## Testing a state for pure spin

A mixed-reference spin-flip calculation on the germanium atom, with four valence electrons in a small basis, gives two 4s→4p$_z$ roots at the same energy. Both have $\langle S^2\rangle = 2\hbar^2$. Each could be a pure triplet or a mixture of singlet and quintet. To plan a test, plot the spread of $S^2$ against its mean: pure spins lie at zero spread, and mixtures of two spins lie on arcs.

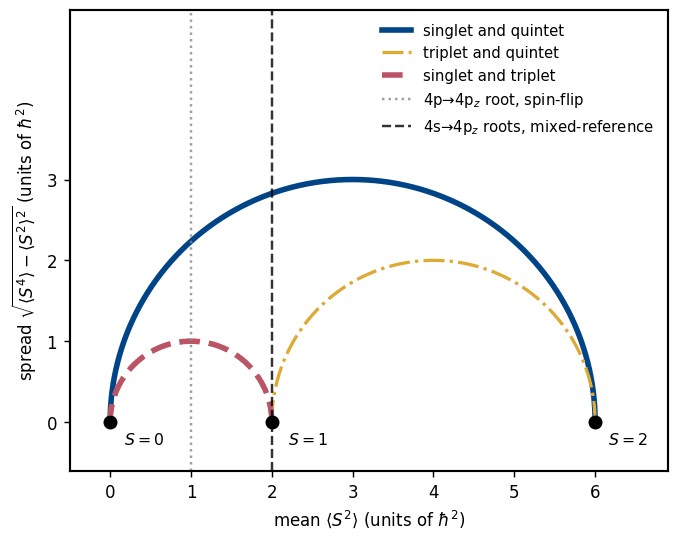

Follow the black dashed line upwards. It passes through the triplet point, then meets the blue arc. The height of that crossing is the signal to look for. Square it and add the squared mean, $4\hbar^4$: the mixture must have an $\langle S^4\rangle$ about three times that of the triplet.

The calculation needs no new energies. Apply $S^2$ to each root $\psi$, taken separately, and find the squared length of the result, since $\langle S^4\rangle=\lVert S^2\psi\rVert^2$. Here one root lands on the point and the other on the arc. A value in between would have revealed all three spins in one state.

The grey dotted line, for an ordinary spin-flip root, meets no black point at all. There the mean alone already rules out a pure spin.